Dear colleague,

One bound level is enough to show the integral behind the Franz--Keldysh line shape of your GeSi modulator. I solve that level first, then sum over transverse momenta to get the absorption edge.

\textbf{Conventions.} The charge $e$ and the field $F$ are positive, $\mu$ is the isotropic reduced mass of the electron--hole pair, and $z$ is the relative coordinate along the field, with potential energy $+eFz$. The natural length and energy are
\begin{equation}
\ell=\left(\frac{\hbar^2}{2\mu eF}\right)^{1/3},\qquad
\hbar\theta=eF\ell=\frac{\hbar^2}{2\mu\ell^2}=\left(\frac{e^2F^2\hbar^2}{2\mu}\right)^{1/3}.
\end{equation}

\textbf{One level.} Put a hard wall at $z=0$ and keep $z>0$. With $u=z/\ell$ and energy $\varepsilon\hbar\theta$, the Schr\"odinger equation is $\psi''=(u-\varepsilon)\psi$. Its decaying solution is $\mathrm{Ai}(u-\varepsilon)$, and the wall requires $\mathrm{Ai}(-\varepsilon)=0$. The lowest level therefore has $\varepsilon=-a_1$, where $a_1=-2.338$ is the zero of $\mathrm{Ai}$ nearest the origin, and $\psi(u)=\mathrm{Ai}(u+a_1)$.

To find its norm, multiply $\psi''=(u+a_1)\psi$ by $2\psi'$, which gives $(\psi'^2)'=(u+a_1)(\psi^2)'$. Integrate from $0$ to $\infty$, by parts on the right:
\begin{equation}
\int_0^\infty\psi^2\,du=\psi'(0)^2-a_1\psi(0)^2=\mathrm{Ai}'(a_1)^2 .
\end{equation}
The last step uses $\psi(0)=0$. The closed form gives 0.49170; quadrature of $\mathrm{Ai}^2$ from $a_1$ to 12 gives 0.49170.

\textbf{The general statement.} The wall entered the norm only in that last step. Replacing $a_1$ by any real $x$ gives
\begin{equation}
\int_x^\infty \mathrm{Ai}(t)^2\,dt=\mathrm{Ai}'(x)^2-x\,\mathrm{Ai}(x)^2 .
\end{equation}
The single level is the case in which the second term vanishes.

\textbf{From the level to the edge.} Now remove the wall. Take two parabolic bands with gap $E_g$, no electron--hole attraction and an interband matrix element independent of momentum. Light creates the pair at zero separation, so each longitudinal state counts with its density at $z=0$. Since $\int\mathrm{Ai}(u-a)\,\mathrm{Ai}(u-b)\,du=\delta(a-b)$ over the whole line, the states normalised in energy are
\begin{equation}
\phi_E(z)=\frac{1}{\sqrt{\ell\hbar\theta}}\,\mathrm{Ai}\!\left(\frac z\ell-\frac{E}{\hbar\theta}\right).
\end{equation}
Energy conservation fixes $E=\hbar\omega-E_g-\hbar^2k^2/2\mu$ for transverse wave number $k$. Define $x=(E_g-\hbar\omega)/\hbar\theta$ and $t=x+k^2\ell^2$, so that $d^2k\to\pi\,dt/\ell^2$. The joint density of states per volume and per spin is then
\begin{equation}
\rho=\int\!\frac{d^2k}{(2\pi)^2}\,\frac{\mathrm{Ai}(x+k^2\ell^2)^2}{\ell\hbar\theta}
=\frac{1}{4\pi^2}\left(\frac{2\mu}{\hbar^2}\right)^{3/2}\!\sqrt{\hbar\theta}\;S(x),
\end{equation}
\begin{equation}
S(x)=\pi\left[\mathrm{Ai}'(x)^2-x\,\mathrm{Ai}(x)^2\right].
\end{equation}
The transverse energy $k^2\ell^2$ plays the part that $u$ played in the well. At $\hbar\omega=E_g+|a_1|\hbar\theta$, the line shape $S$ is $\pi$ times the norm of our one level.

\textbf{Two limits.} For $x\to+\infty$, $\mathrm{Ai}(t)^2\simeq e^{-4t^{3/2}/3}/(4\pi\sqrt t)$. The exponent has slope $-2\sqrt x$ at the lower end of the integral, hence
\begin{equation}
S(x)\simeq\frac{e^{-4x^{3/2}/3}}{8x}.
\end{equation}
For $x=-s\to-\infty$, set $\zeta=\tfrac23s^{3/2}+\tfrac{\pi}{4}$. Then $\mathrm{Ai}\simeq\pi^{-1/2}s^{-1/4}\sin\zeta$ and $\mathrm{Ai}'\simeq-\pi^{-1/2}s^{1/4}\cos\zeta$. The squares add to $S\simeq\sqrt{-x}$, so $\sqrt{\hbar\theta}\,S\to\sqrt{\hbar\omega-E_g}$, the field-free edge.

What does the field do to the square-root edge? The plot shows $S$ and the field-free edge, both in units of $\sqrt{\hbar\theta}$, against $-x$, so that photon energy increases to the right and no field or mass need be fixed. The field gives the edge a tail below the gap and turns the rise above it into steps that wind around the square root ever more closely; the marked energy of our one level lies on the first flat step.

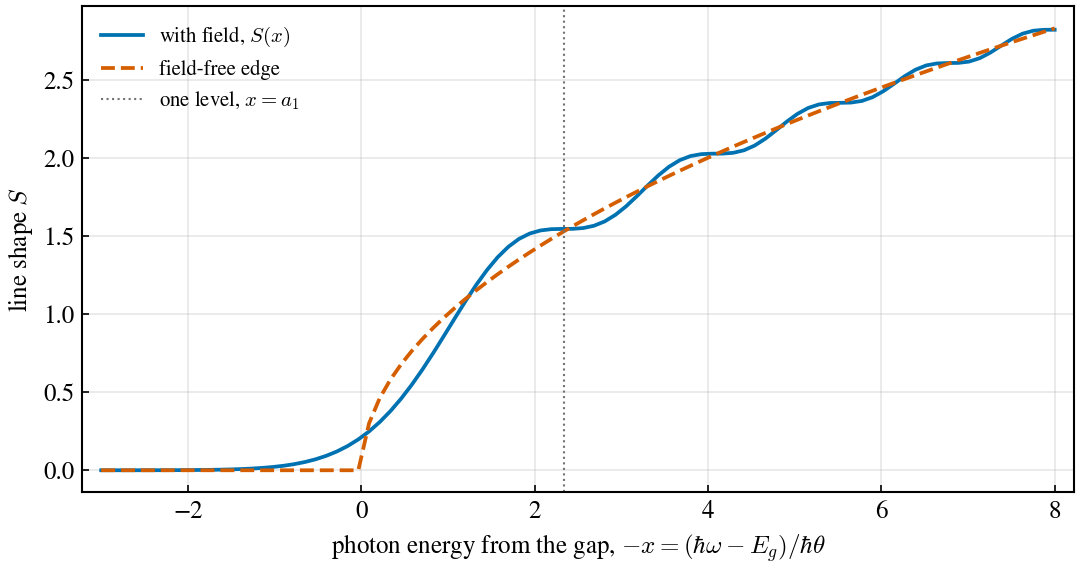

\textbf{Numbers.} For a model direct-gap absorber I assume $E_g=0.83$ eV and $\mu=0.03\,m_e$. At a field of 50000 V/cm, $\hbar\theta=31.7$ meV and $\ell=6.33$ nm. Light of 1550 nm has photon energy 0.7999 eV, below the gap. The two cases compare as follows.

\begin{center}
\begin{tabular}{lcccc}
case & $x$ & $\pi\int_x^{12}\mathrm{Ai}^2dt$ & $S(x)$ & limiting form\\ \hline
one level & $-2.34$ & 1.545 & 1.545 & 1.529\\
1550 nm & 0.951 & 0.02508 & 0.02508 & 0.03821
\end{tabular}
\end{center}

The last column uses $\sqrt{-x}$ in the first row and the exponential tail in the second. At 1550 nm the tail formula is too large by a factor of 1.52, so use the full bracket there.

Halving the field changes both $\hbar\theta$ and $x$. In this model it lowers $\rho$ at 1550 nm by a factor of 5.86. That factor is the contrast in joint density of states between the two bias settings.

Yours sincerely,

Your theory colleague